Unified radiative and near-field transfer from the retarded dipole tensor

1. Premises and conventions

An excited donor D at position r_D passes its electronic excitation to an acceptor A at r_A. We write r = r_A − r_D = R u, where u is a unit vector and R > 0. SI units are used, and a state of energy ħω has the time factor exp(−iωt). As subscripts, i and j label Cartesian components; elsewhere i is the imaginary unit. The results hold under the following premises.

(a) Each centre is small compared with R and with the wavelength, and the electronic wave functions of the two do not overlap. The centres couple to the field through real electric transition dipoles μ_D d and μ_A a, where d and a are unit vectors.

(b) The host is a homogeneous, isotropic, nonmagnetic dielectric without loss or dispersion. Its refractive index is n, its permittivity is ε = n²ε₀, and light travels in it at the speed v = c/n. Any local-field factor is included in μ_D and μ_A. The field is initially in its vacuum state.

(c) The centres have independent vibrational coordinates. The Condon approximation applies: a vibronic transition dipole is the electronic dipole times a vibrational overlap. Vibrational relaxation keeps the populations within each electronic state fixed.

(d) The spectra are continuous, and the coupling divided by ħ is small compared with their widths. The inverse widths and the transit time R/v are short compared with the lifetime of the donor excitation. Transfer is then described by Fermi's golden rule with the amplitude of lowest nonvanishing order.

(e) The directions d and a are independent and uniformly distributed, and the rate sought is the average over both.

We use the multipolar form of the Hamiltonian, in which separated neutral centres interact through the transverse field and no instantaneous Coulomb term between them appears. With dipole operators μ̂_D and μ̂_A, the interaction is

H′ = −μ̂_D·E(r_D) − μ̂_A·E(r_A).

Here E is the transverse displacement field divided by ε. In a quantisation volume Ω its value at a point r′ is

E(r′) = i Σ (ħvk/2εΩ)^(1/2) e [b exp(iq·r′) − b† exp(−iq·r′)].   (1)

The sum runs over wave vectors q, of magnitude k, and over two real unit polarisation vectors e perpendicular to q. The operators b and b† annihilate and create a photon of energy ħvk in that mode.

2. The second-order amplitude

Consider first one donor transition and one acceptor transition of the same energy ħω, and define the wave number in the host,

K = ω/v = nω/c.

The initial state has D excited, A in its ground state and no photon. The final state has A excited, D in its ground state and no photon. Each action of H′ changes the photon number by one, so the amplitude M begins at second order:

M = Σ_m ⟨final|H′|m⟩⟨m|H′|initial⟩/(E_initial − E_m + i0).

The term +i0 is the prescription for an interaction switched on in the remote past.

Each centre must be acted on once, which leaves two kinds of intermediate state m. In the first, D has emitted the photon and A has not yet absorbed it. Both centres are in their ground states, the denominator is ħv(K − k + i0), and Eq. (1) supplies the phase exp(iq·r). In the second, A has become excited while emitting the photon, which D later absorbs as it drops to its ground state. Both centres are excited in between, the denominator is −ħv(K + k), and the phase is exp(−iq·r). Adding the two gives

M = μ_D μ_A Σ (k/2εΩ)(a·e)(d·e) [exp(iq·r)/(K − k + i0) − exp(−iq·r)/(K + k)].   (2)

The two polarisation vectors and q/k form an orthonormal basis, so the sum of e_i e_j over polarisations is δ_ij − q_i q_j/k². This is even in q, and we may replace q by −q in the second term. The denominators then combine:

1/(K − k + i0) − 1/(K + k) = 2k/(K² − k² + i0).

Replacing the sum over q by Ω∫d³q/(2π)³, we obtain

M = μ_D μ_A Σ_ij a_i V_ij d_j,

V_ij = (1/ε) ∫ [d³q/(2π)³] (k²δ_ij − q_i q_j) exp(iq·r)/(K² − k² + i0).   (3)

3. The retarded dipole tensor

The integral in Eq. (3) is a Fourier transform in the sense of distributions, so each factor q_j may be replaced by −i∂_j, a derivative with respect to r. Thus

V_ij = (1/ε)(−δ_ij∇² + ∂_i∂_j) g(R),

g(R) = ∫ [d³q/(2π)³] exp(iq·r)/(K² − k² + i0).   (4)

Integration over the directions of q gives 4π sin(kR)/(kR). The remaining integrand is even in k, so the range can be extended to the whole real axis. The sine can then be replaced by exp(ikR)/i, because the added cosine part is odd:

g(R) = [1/(4π²iR)] ∫ k exp(ikR) dk/(K² − k² + i0),   −∞ < k < ∞.

For R > 0, Jordan's lemma allows the contour to be closed in the upper half plane. It encloses the pole at k = K + i0, whose residue is −exp(iKR)/2. Therefore

g(R) = −exp(iKR)/(4πR),   (5)

which is an outgoing wave under our time convention.

Put φ = exp(iKR)/R. For R > 0 this function obeys ∇²φ = −K²φ, and Eq. (4) becomes

V_ij = −(K²δ_ij + ∂_i∂_j)φ/(4πε).

For any function of R alone, ∂_i∂_jφ = φ″u_i u_j + (φ′/R)(δ_ij − u_i u_j). With x = KR, the derivatives are

φ′/R = exp(ix)(ix − 1)/R³,   φ″ = exp(ix)(2 − 2ix − x²)/R³.

Since K²φ = x² exp(ix)/R³, collecting the parts perpendicular and parallel to u gives

V_ij = exp(ix)[T(δ_ij − u_i u_j) + L u_i u_j]/(4πεR³),

T = 1 − ix − x²,   L = −2(1 − ix).   (6)

Regrouping by powers of x yields the retarded dipole tensor,

V_ij = exp(iKR)[(1 − iKR)(δ_ij − 3u_i u_j) − K²R²(δ_ij − u_i u_j)]/(4πεR³).   (7)

For KR → 0 it reduces to the electrostatic dipole coupling (δ_ij − 3u_i u_j)/(4πεR³). For KR ≫ 1 its leading term is −K² exp(iKR)(δ_ij − u_i u_j)/(4πεR), a spherical wave polarised perpendicular to u. A dipole directed along u has no coupling of order 1/R, because L contains no x² term.

4. The orientational average

For a uniformly distributed unit vector, the average ⟨d_i d_j⟩ is an isotropic tensor of unit trace, namely δ_ij/3. The same is true of a. By the independence assumed in (e),

⟨|M|²⟩ = (μ_D²μ_A²/9) Σ_ij |V_ij|².

The sum is invariant under rotation of the axes. With one axis along u, the bracket in Eq. (6) is diagonal, with entries T, T and L. Their squared moduli are

|T|² = (1 − x²)² + x² = 1 − x² + x⁴,   |L|² = 4(1 + x²).

Hence 2|T|² + |L|² = 2(3 + x² + x⁴), and

⟨|M|²⟩ = (2/9) μ_D²μ_A² (3 + K²R² + K⁴R⁴)/(4πεR³)².   (8)

5. Vibronic line shapes and the rate

Let the donor go from vibrational level l of its excited state, with population P_l, to level l′ of its ground state, releasing the energy ħω_ll′. Its emission line shape is defined as

f_D(ω) = Σ_ll′ P_l |⟨l′|l⟩|² δ(ω − ω_ll′).

The absorption line shape f_A(ω) is defined in the same way, with the populations of the acceptor's ground state. Completeness of the final vibrational states makes each function integrate to one over ω.

By premise (c), the amplitude for a given pair of vibronic transitions is M times the two vibrational overlaps. If their frequencies are ω_D and ω_A, the golden rule multiplies its squared modulus by

(2π/ħ) δ(ħω_D − ħω_A) = (2π/ħ²) ∫ δ(ω − ω_D) δ(ω − ω_A) dω.

Summing over final levels and averaging over initial ones assembles the two line shapes, so the transfer rate is

W = (2π/ħ²) ∫ f_D(ω) f_A(ω) ⟨|M(ω)|²⟩ dω.   (9)

The dipole moments can be eliminated in favour of the emission and absorption spectra, which follow from Eq. (1) in first order. For spontaneous emission at frequency ω, the golden rule gives

(2π/ħ) Σ (ħvk/2εΩ) μ_D² (d·e)² δ(ħvk − ħω) = μ_D²K³/(3πεħ).

Here the polarisation sum is sin²θ, with θ the angle between d and q, and its integral over solid angle is 8π/3. The photon emission rate per unit angular frequency is therefore

γ(ω) = μ_D²K³ f_D(ω)/(3πεħ),   (10)

and the radiative decay rate is Γ = ∫γ dω.

For absorption, one photon in the volume Ω excites an orientationally averaged acceptor at the rate (2π/ħ²)(ħω/2εΩ)(μ_A²/3)f_A(ω). Dividing by the photon flux v/Ω gives the cross section

σ(ω) = πKμ_A² f_A(ω)/(3εħ).   (11)

The product of Eqs. (10) and (11) is γσ = μ_D²μ_A²K⁴f_D f_A/(9ε²ħ²). Inserting Eq. (8) into Eq. (9) and using this product, we reach the unified rate,

W = [1/(4πR⁶)] ∫ γ(ω) σ(ω) (3 + K²R² + K⁴R⁴) K⁻⁴ dω.   (12)

6. The two limits and the crossover

Equation (12) is a sum of three powers of the distance,

W = A₆/R⁶ + A₄/R⁴ + A₂/R²,   (13)

with coefficients that are positive whenever the spectra overlap:

A₆ = (3/4π) ∫ γσ K⁻⁴ dω,
A₄ = (1/4π) ∫ γσ K⁻² dω,
A₂ = (1/4π) ∫ γσ dω.

When KR ≪ 1 throughout the overlap, the first term dominates. Let τ be the lifetime of the isolated donor, Φ = Γτ its quantum yield, and F = γ/Γ its normalised emission spectrum. The first term then takes Förster's form,

W = (1/τ)(R₀/R)⁶,   R₀⁶ = [3Φc⁴/(4πn⁴)] ∫ F(ω) σ(ω) ω⁻⁴ dω.   (14)

When KR ≫ 1, the last term dominates:

W = ∫ γ(ω) [σ(ω)/(4πR²)] dω.   (15)

This is the rate at which the donor emits photons, multiplied by the fraction of a sphere of radius R that the acceptor's cross section covers. Förster transfer and radiative emission followed by reabsorption are thus two limits of the single amplitude in Eq. (2).

The first and last terms of Eq. (13) are equal at the crossover distance

R_c = (A₆/A₂)^(1/4).

To follow the change between the limits, define the local exponent p = −d ln W/d ln R. Differentiation of Eq. (13) shows that p is the mean of 6, 4 and 2, weighted by the shares of the three terms in W. A second differentiation shows that dp/d ln R is minus the variance of the same distribution. The exponent therefore falls monotonically from 6 to 2. At R_c the weights of 6 and 2 are equal, so p = 4 whatever the line shapes.

The share of the middle term is A₄/(A₆/R² + A₄ + A₂R²). Its denominator is smallest at R_c, where it equals A₄ + 2√(A₂A₆). The Cauchy–Schwarz inequality, applied with the weight γσ, gives A₄² ≤ A₂A₆/3. The share consequently cannot exceed 1/(1 + 2√3), or 22.4 percent. This is less than one third, so the R⁻⁴ term is not the largest of the three at any distance.

7. Illustration: a model of Er³⁺ ions in silica

We represent two Er³⁺ ions in silica by identical centres with a purely electric-dipole transition between two nondegenerate electronic levels, at the vacuum wavelength λ₀ = 1500 nm. The assumed parameters are a refractive index n = 1.45, a radiative lifetime 1/Γ = 10 ms and a quantum yield of one. Both line shapes are assumed to be the same Gaussian f(ω), centred at ω₀ = 2πc/λ₀, with a full width at half maximum corresponding to Δλ = 30 nm. Premise (a) is taken to hold at all distances listed. The results below belong to this model.

The standard deviation of the Gaussian is

s = 2πcΔλ/[λ₀²√(8 ln 2)] = 1.07 × 10¹³ s⁻¹,

which is the fraction 0.00849 of ω₀. We therefore replace K in the factors that multiply the line shapes by K₀ = 2πn/λ₀, for which 1/K₀ = 165 nm. Equation (10) gives the common dipole moment,

μ = (3πεħΓ/K₀³)^(1/2) = 0.0272 debye.

Equation (11) becomes σ = π²Γf/K₀², with a peak value of 1.00 × 10⁻²⁰ cm². Since ∫f² dω = 1/(2√π s), the cross section averaged over the emission spectrum is

σ_eff = ∫Fσ dω = π²Γ/(2√π s K₀²) = 7.08 × 10⁻²¹ cm².

Equations (12) and (14) and the definition of R_c now give

W = Γσ_eff (3 + K₀²R² + K₀⁴R⁴)/(4πK₀⁴R⁶),

R₀ = [3σ_eff/(4πK₀⁴)]^(1/6) = 2.23 nm,

R_c = 3^(1/4)/K₀ = 217 nm.

The table lists the rate, the percentage shares of the R⁻⁶, R⁻⁴ and R⁻² terms, and the local exponent. The fourth row is the crossover.

R (nm) | K₀R | W (s⁻¹) | shares (%) | p
1 | 0.00607 | 1.24 × 10⁴ | 100.0, 0, 0 | 6.00
10 | 0.0607 | 0.0124 | 99.9, 0.1, 0 | 6.00
100 | 0.607 | 1.45 × 10⁻⁸ | 85.6, 10.5, 3.9 | 5.63
217 | 1.32 | 3.09 × 10⁻¹⁰ | 38.8, 22.4, 38.8 | 4.00
1000 | 6.07 | 5.80 × 10⁻¹² | 0.2, 2.6, 97.2 | 2.06
10000 | 60.7 | 5.63 × 10⁻¹⁴ | 0, 0, 100.0 | 2.00

Integrating Eq. (9) with K varying across the line reproduces each of these rates to within one part in a thousand. The inequalities of premise (d) are satisfied: at the shortest distance the root-mean-square coupling is 2.6 × 10⁻⁵ times ħs, and at the longest the transit time is 4.8 × 10⁻¹² times the donor lifetime.

The rate bends from the Förster line to the radiative line around R_c = 217 nm in the figure, which shows W and its three terms against R on logarithmic axes for the model with λ₀ = 1500 nm, n = 1.45 and 1/Γ = 10 ms. Where these two lines cross, the full rate is 2.6 times either of them. The R⁻⁴ term lies below at least one of the other two at every distance.

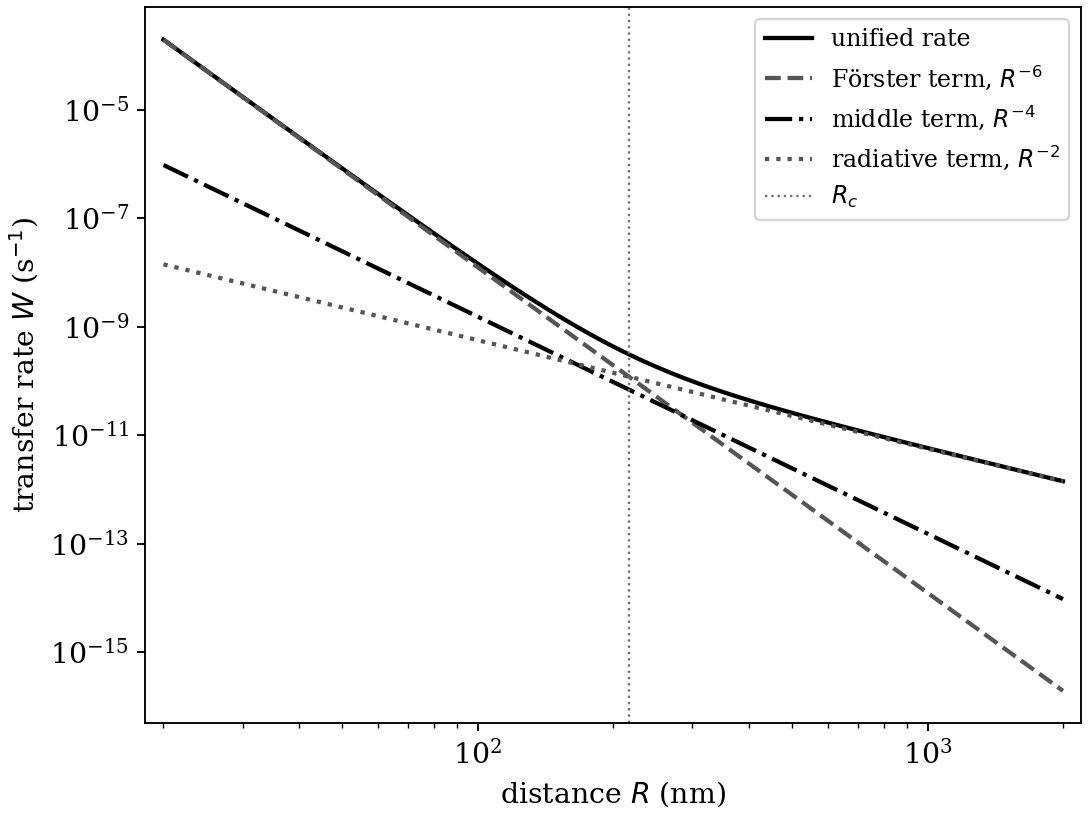

At R₀, where transfer competes equally with the donor's own decay, the two retardation terms add the fraction 6.1 × 10⁻⁵ to the Förster rate. The crossover lies 97 times farther out, where the pair rate has fallen to 3.1 × 10⁻¹² times the decay rate. At R = 10000 nm the radiative term supplies 99.97 percent of the rate, which exceeds the extrapolated Förster value by a factor of 4.54 × 10⁶.